# How do I get the mean conversion time, the nucleation rate and the edge speed from island oxidation data on a step-free Si(111) mesa?

## Question

One atomic layer of silicon at the Si–SiO₂ interface of a large step-free Si(111) mesa turns into oxide at fixed temperature and oxygen pressure. Oxide islands appear at random, spread sideways and merge. The mesa is a square of side 50 μm, and the observations refer to a centred square field of side 30 μm. All the values below were made for this exercise and are rounded as data are.

Six separate runs, each stopped at a time $t$ after the layer began to convert, give the oxidised fraction $X$ of the field, each with a standard error $\sigma_X$ = 0.01:

| $t$ (s) | 30 | 40 | 50 | 60 | 70 | 80 |
|---|---|---|---|---|---|---|
| $X$ | 0.14 | 0.28 | 0.49 | 0.67 | 0.84 | 0.92 |

In a seventh run, every island was counted at its birth until the layer was used up. The number per area is $n$ = 2.60 ± 0.05 μm⁻².

In an eighth run, stopped at 50 s, the length of the boundary between oxidised and unoxidised regions, per area of the field, is $\ell$ = 2.02 ± 0.04 μm⁻¹.

The eight errors are independent standard errors and include the scatter from field to field. How long does a site of the layer wait, on average, before it is oxidised? Can I find the nucleation rate $J$ and the edge speed $v$ separately, and how do the errors of the data carry through to them?

## Answer

The fractions fix the product $Jv^2$, and with it the mean conversion time. The island count then separates $J$ from $v$, and the edge length is left over as a test of the model.

### Premises

1. The layer is a continuous plane, wholly unoxidised at $t=0$, and it converts independently of the layers beneath it.
2. Islands nucleate as a Poisson process, at a constant rate $J$ per unit of unoxidised area.
3. Each island starts with zero radius, and its edge advances at the same constant speed $v$ in all directions. The oxidised region is the union of the resulting discs.
4. The plane is unbounded. The effect of the mesa's rim is bounded below, once $J$ and $v$ are known.

Errors are propagated to first order, and every ± denotes one standard error. Inside a logarithm, a dimensional quantity stands for its numerical value in a fixed unit.

### From the parameters to the oxidised fraction

Let nuclei fall at the rate $J$ on the whole plane, including the part already oxidised. The added nuclei change nothing. If one falls at $(\mathbf r',t')$ inside the disc born at $(\mathbf r_0,t_0)$, then $|\mathbf r'-\mathbf r_0|\le v(t'-t_0)$. Any point $\mathbf r$ that it reaches by the time $t$ obeys

$$|\mathbf r-\mathbf r_0|\le v(t-t')+v(t'-t_0)=v(t-t_0),$$

so that point is already covered by the older disc. We may therefore work with a Poisson process that is uniform in space and time.

A given site is oxidised at time $t$ if a nucleus of some age $a\le t$ lies within the distance $va$ of it. These nuclei fill a cone in space and time, and their mean number is

$$u(t)=J\int_0^t\pi v^2a^2\,da=\frac{\pi Jv^2t^3}{3}=\left(\frac t\tau\right)^3,\qquad \tau=\left(\frac{3}{\pi Jv^2}\right)^{1/3}.$$

The site is still unoxidised if the cone is empty, which for a Poisson process has the probability $S=e^{-u}$. The expected oxidised fraction is

$$X(t)=1-S(t)=1-\exp\left(-\frac{\pi Jv^2t^3}{3}\right).\tag{1}$$

The conversion time $t_c$ of a site has the probability density $-dS/dt$. Integrating by parts and substituting $t=\tau u^{1/3}$ gives

$$\langle t_c\rangle=\int_0^\infty S\,dt=\frac\tau3\int_0^\infty u^{-2/3}e^{-u}\,du=\Gamma(4/3)\left(\frac{3}{\pi Jv^2}\right)^{1/3},\tag{2}$$

where $\Gamma(4/3)=\tfrac13\Gamma(1/3)$ = 0.8930. The same substitution gives $\langle t_c^2\rangle=\int_0^\infty 2tS\,dt=\Gamma(5/3)\,\tau^2$. The standard deviation of $t_c$ from site to site is thus $\tau\sqrt{\Gamma(5/3)-\Gamma(4/3)^2}$.

### Why the fractions cannot separate the two parameters

The replacement $v\to\lambda v$, $J\to J/\lambda^2$ leaves (1) unchanged for any $\lambda>0$. It magnifies the island pattern by $\lambda$, and an area fraction is unaffected by magnification. A datum that contains a length is needed to fix $\lambda$.

The count is such a datum. Real islands are born on unoxidised area, so they appear at the mean rate $JS(t)$ per unit of total area. Their final number per area is

$$n=J\int_0^\infty S\,dt=J\langle t_c\rangle.$$

Solving this relation and the definition of $\tau$ for the unknowns gives the inversion formulas

$$\langle t_c\rangle=\Gamma(4/3)\,\tau,\qquad J=\frac{n}{\Gamma(4/3)\,\tau},\qquad v=\frac1\tau\sqrt{\frac{3\,\Gamma(4/3)}{\pi n}}.\tag{3}$$

Each positive pair $(\tau,n)$ therefore corresponds to one positive pair $(J,v)$.

### Step 1: the time scale and its error

By (1), each of the six runs gives its own estimate of $\tau$:

$$u_i=-\ln(1-X_i),\qquad \ln\tau_i=\ln t_i-\tfrac13\ln u_i.$$

Since $du/dX=e^{u}$, small changes of the data shift this estimate by

$$\delta\ln\tau_i=\frac{\delta t_i}{t_i}-\frac{e^{u_i}}{3u_i}\,\delta X_i.\tag{4}$$

Taking the times as free of random error, the relative standard error of $\tau_i$ is

$$s_i=\frac{\sigma_X\,e^{u_i}}{3u_i}.$$

The derivative of $e^u/u$ is $e^u(u-1)/u^2$, so $s_i$ is smallest at $u=1$. At fixed $\sigma_X$, the most informative run is one stopped at $t=\tau$, and its relative error is $e\sigma_X/3$ = 0.91 %.

| $t_i$ (s) | $u_i$ | $\tau_i$ (s) | $s_i$ (%) |
|---|---|---|---|
| 30 | 0.151 | 56.4 | 2.57 |
| 40 | 0.329 | 58.0 | 1.41 |
| 50 | 0.673 | 57.0 | 0.97 |
| 60 | 1.109 | 58.0 | 0.91 |
| 70 | 1.833 | 57.2 | 1.14 |
| 80 | 2.526 | 58.7 | 1.65 |

Combine the runs by minimising $\chi^2=\sum_i w_i(\ln\tau_i-\ln\tau)^2$ with the weights $w_i=1/s_i^2$. The minimum lies at the weighted mean, whose variance $s_\tau^2$ follows from the independence of the runs:

$$\ln\tau=\frac{\sum_i w_i\ln\tau_i}{\sum_i w_i},\qquad s_\tau^2=\frac{\sum_i w_i^2s_i^2}{\left(\sum_i w_i\right)^2}=\frac1{\sum_i w_i}.\tag{5}$$

The weights are evaluated at the measured fractions. An error in a weight multiplies a residual $\ln\tau_i-\ln\tau$, so it enters at second order.

The result is $\tau$ = 57.59 s with $s_\tau$ = 0.50 %. The minimum of $\chi^2$ is 4.2, against an expectation of 5 for six data and one fitted parameter. By (3), the mean conversion time has the same relative error as $\tau$:

**$\langle t_c\rangle$ = 51.43 ± 0.26 s.**

The standard deviation of the conversion times of individual sites is 18.7 s. This spread belongs to the random nucleation, and more runs do not reduce it.

### Step 2: the rate, the speed and their covariance

Taking logarithms of (3) and differentiating gives

$$\delta\ln J=\delta\ln n-\delta\ln\tau,\qquad \delta\ln v=-\tfrac12\,\delta\ln n-\delta\ln\tau.\tag{6}$$

The count has the relative error $s_n$ = 1.92 % and is independent of $\tau$. Squaring and averaging (6), and averaging the product of its two parts, gives the relative variances and the covariance $C$ of $\ln J$ and $\ln v$:

$$s_J^2=s_n^2+s_\tau^2,\qquad s_v^2=\tfrac14s_n^2+s_\tau^2,\qquad C=s_\tau^2-\tfrac12s_n^2.$$

The inferred parameters are

**$J$ = 0.0506 ± 0.0010 μm⁻² s⁻¹ and $v$ = 9.94 ± 0.11 nm/s.**

The count supplies 94 % of the variance of $J$ and 79 % of that of $v$. Halving its error therefore improves both parameters more than halving $\sigma_X$ does.

The correlation coefficient is $C/(s_Js_v)$ = -0.75. It is negative because an error in the count moves the pair $(J,v)$ along a curve of constant $Jv^2$, raising one as it lowers the other. The covariance is needed when the two are put back into (2), where $\delta\ln\langle t_c\rangle=-\tfrac13(\delta\ln J+2\,\delta\ln v)$:

$$\operatorname{Var}\left(\ln\langle t_c\rangle\right)=\tfrac19\left(s_J^2+4s_v^2+4C\right)=s_\tau^2.$$

The error of the count cancels, in agreement with Step 1. Dropping $C$ would give a relative error of 0.98 %, too large by a factor of 1.97.

### Step 3: two tests of the model

**The time exponent.** Allow $u=(t/\tau)^m$ with $m$ free. Then $\ln u_i$ is linear in $x_i=\ln t_i$ and has the standard error $3s_i$. With $\bar x=\sum_i w_ix_i/\sum_i w_i$, weighted linear regression gives

$$m=\frac{\sum_i w_i(x_i-\bar x)\ln u_i}{\sum_i w_i(x_i-\bar x)^2},\qquad \sigma_m=\frac{3}{\sqrt{\sum_i w_i(x_i-\bar x)^2}}.$$

The data yield $m$ = 2.94 ± 0.06, within one standard error of 3. If instead all islands started at $t=0$ from randomly placed centres of density $n_0$, the mean number able to reach a site would be $u=\pi n_0v^2t^2$. That alternative has $m=2$, which lies more than ten standard errors from the fitted value.

The six measured fractions are compared in the plot with equation (1) for $\tau$ = 57.59 s and with the best curve for $m=2$, fitted with the same weights. The curve for $m=3$ follows every run to about $\sigma_X$ = 0.01, whereas that for $m=2$ rises too slowly, passing above the three early runs and below the three late ones. The vertical line marks the mean conversion time for $m=3$, $\langle t_c\rangle$ = 51.4 s.

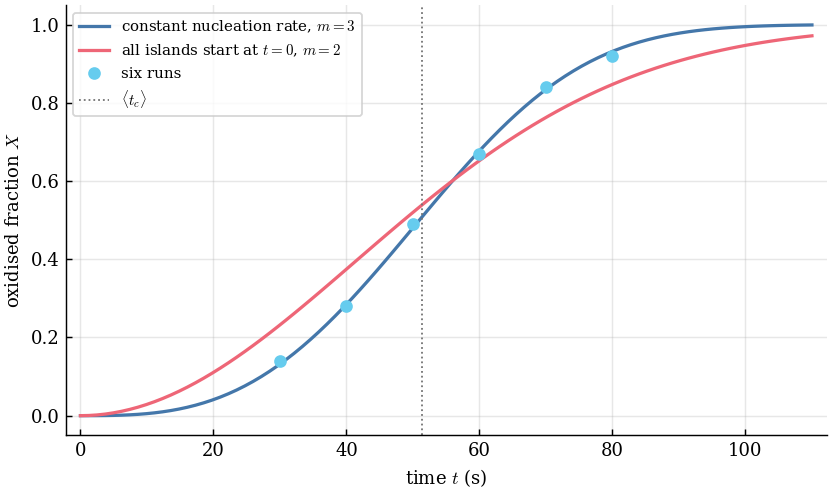

**The edge length.** In a time $dt$ the boundary sweeps the fraction $dX=\ell v\,dt$ of the plane. Equation (1) then predicts

$$\ell(t)=\frac1v\frac{dX}{dt}=\pi Jv\,t^2e^{-u}.$$

By (3), $Jv\propto n^{1/2}\tau^{-2}$, and at fixed time $\delta u=-3u\,\delta\ln\tau$. Hence

$$\delta\ln\ell=\tfrac12\,\delta\ln n+(3u-2)\,\delta\ln\tau,\qquad s_\ell^2=\tfrac14s_n^2+(3u-2)^2s_\tau^2.$$

At 50 s the fitted curve has $3u-2$ = −0.037, so the count supplies 99.96 % of the variance of this prediction. The comparison thus tests the length scale, which the fractions left open.

The predicted value is $\ell$ = 2.052 ± 0.020 μm⁻¹. It differs from the eighth run by 0.032 μm⁻¹. The two errors add in quadrature to 0.045 μm⁻¹, so prediction and datum agree within one standard error.

### Errors shared by the runs

A bias common to all runs does not average away in (5). Suppose every fraction is read too high by $b$, and every recorded time is too long by $\Delta$ because the layer began to convert after the clock started. Inserting (4) into (5) gives

$$\delta\ln\tau=\frac{1}{\sum_i w_i}\sum_i w_i\left(\frac{\Delta}{t_i}-\frac{b\,s_i}{\sigma_X}\right).$$

If a fraction $f$ of the islands escapes the count, then $\delta\ln n=-f$ to first order. Equation (6) carries each bias on to $J$ and $v$. For assumed trial sizes, taken one at a time, the shifts are:

| Assumed bias | $\langle t_c\rangle$ (%) | $J$ (%) | $v$ (%) |
|---|---|---|---|
| $b$ = 0.01 | -1.2 | 1.2 | 1.2 |
| $\Delta$ = 1 s | 1.8 | -1.8 | -1.8 |
| $f$ = 0.04 | 0 | -4.0 | 2.0 |

Each of the first two biases shifts $\langle t_c\rangle$ by more than twice its standard error. The third leaves $\langle t_c\rangle$ untouched. It changes the predicted edge length by the fraction $-f/2$, which is less than the standard error of that comparison, so the edge test does not exclude an undercount of this size.

### The rim of the mesa

Every site of the field is at least $d$ = 10 μm from the rim. Let the rim cut off islands or launch oxide fronts of its own that move at the same speed $v$. Neither can affect the field before $t_r=d/v$ = 1010 s, which is later than all the stopping times in the data. Equation (1) therefore holds unchanged for those runs.

For $t>t_r$, the nuclei within the distance $d$ of a site already contribute the mean number

$$J\int_0^t\pi\min(va,d)^2\,da=u_r+\pi Jd^2(t-t_r),\qquad u_r=(t_r/\tau)^3.$$

With or without the rim, $S$ then lies between zero and $\exp[-u_r-\pi Jd^2(t-t_r)]$. Integrating this bound from $t_r$ to infinity shows that the rim changes $\langle t_c\rangle$ by at most $e^{-u_r}/(\pi Jd^2)$.

The inferred parameters give $1/(\pi Jd^2)$ = 0.063 s, already below the standard error of $\langle t_c\rangle$, and the factor $e^{-u_r}$ has $u_r$ = 5300. Under premises 1–3, the mean conversion time of 51.4 s inferred from these data therefore applies to the field on the finite mesa.